# Where Heitler–London reverses the spin order

Heitler–London for H₂, nuclei fixed: each electron keeps an undistorted atomic 1s orbital, and only the sign joining the two ways of placing them changes, plus for singlet, minus for triplet.

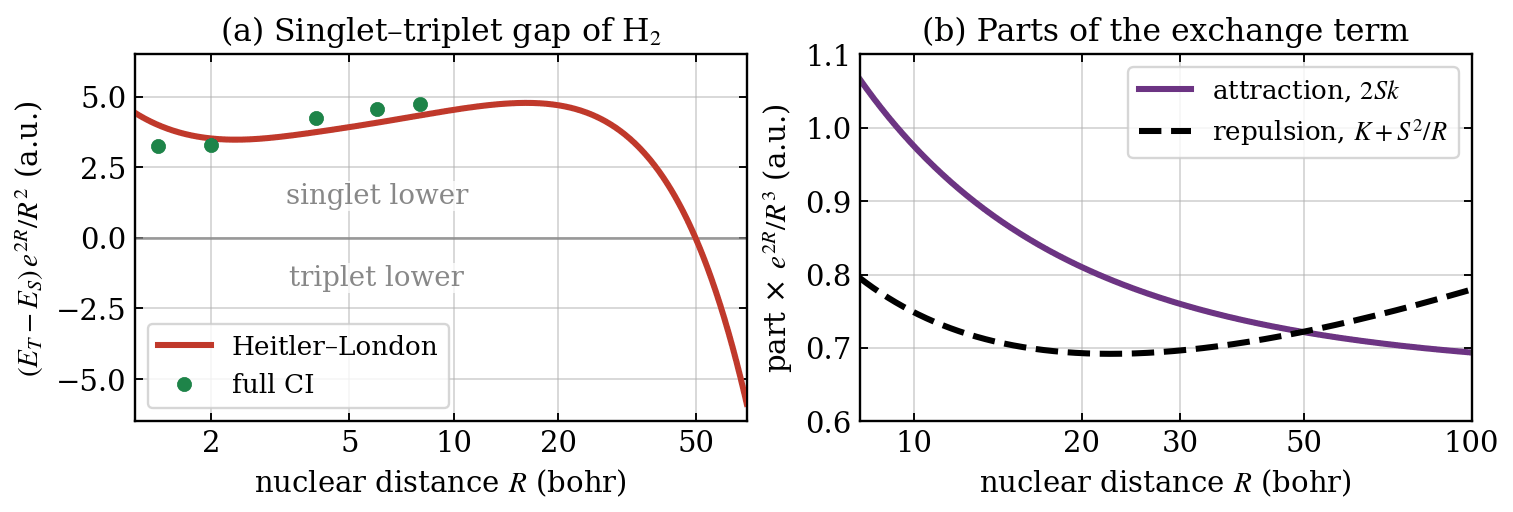

The red gap, $E_T-E_S$, dives through zero at the distance where the curves in (b) cross. There the exchange term changes sign: nuclear attraction ($S$ is the orbital overlap, $k$ the attraction integral) loses to repulsion, nuclear $S^2/R$ plus $K$, the self-repulsion of the overlap charge.

Why does the dashed curve turn upward? The overlap charge stretches into a rod of length about $R$ and width about $\sqrt R$. A thin rod's self-repulsion carries a logarithm, here $\tfrac{2}{15}\ln R$ on the scale of (b).

Quick sum, 50 to 100 bohr: $\tfrac{2}{15}\ln 2\approx0.09$. The dashed curve climbs only about 0.06, so terms that fade with distance still take back about 0.03. The purple curve, meanwhile, settles towards $\tfrac23$. A logarithm has no ceiling, so the crossing had to come.

But the exact singlet lies lower at every finite distance. The triplet ground state is an artefact of the trial function: its plain orbital products don't let the electrons avoid each other as they trade places, and the error in the gap outgrows the gap itself.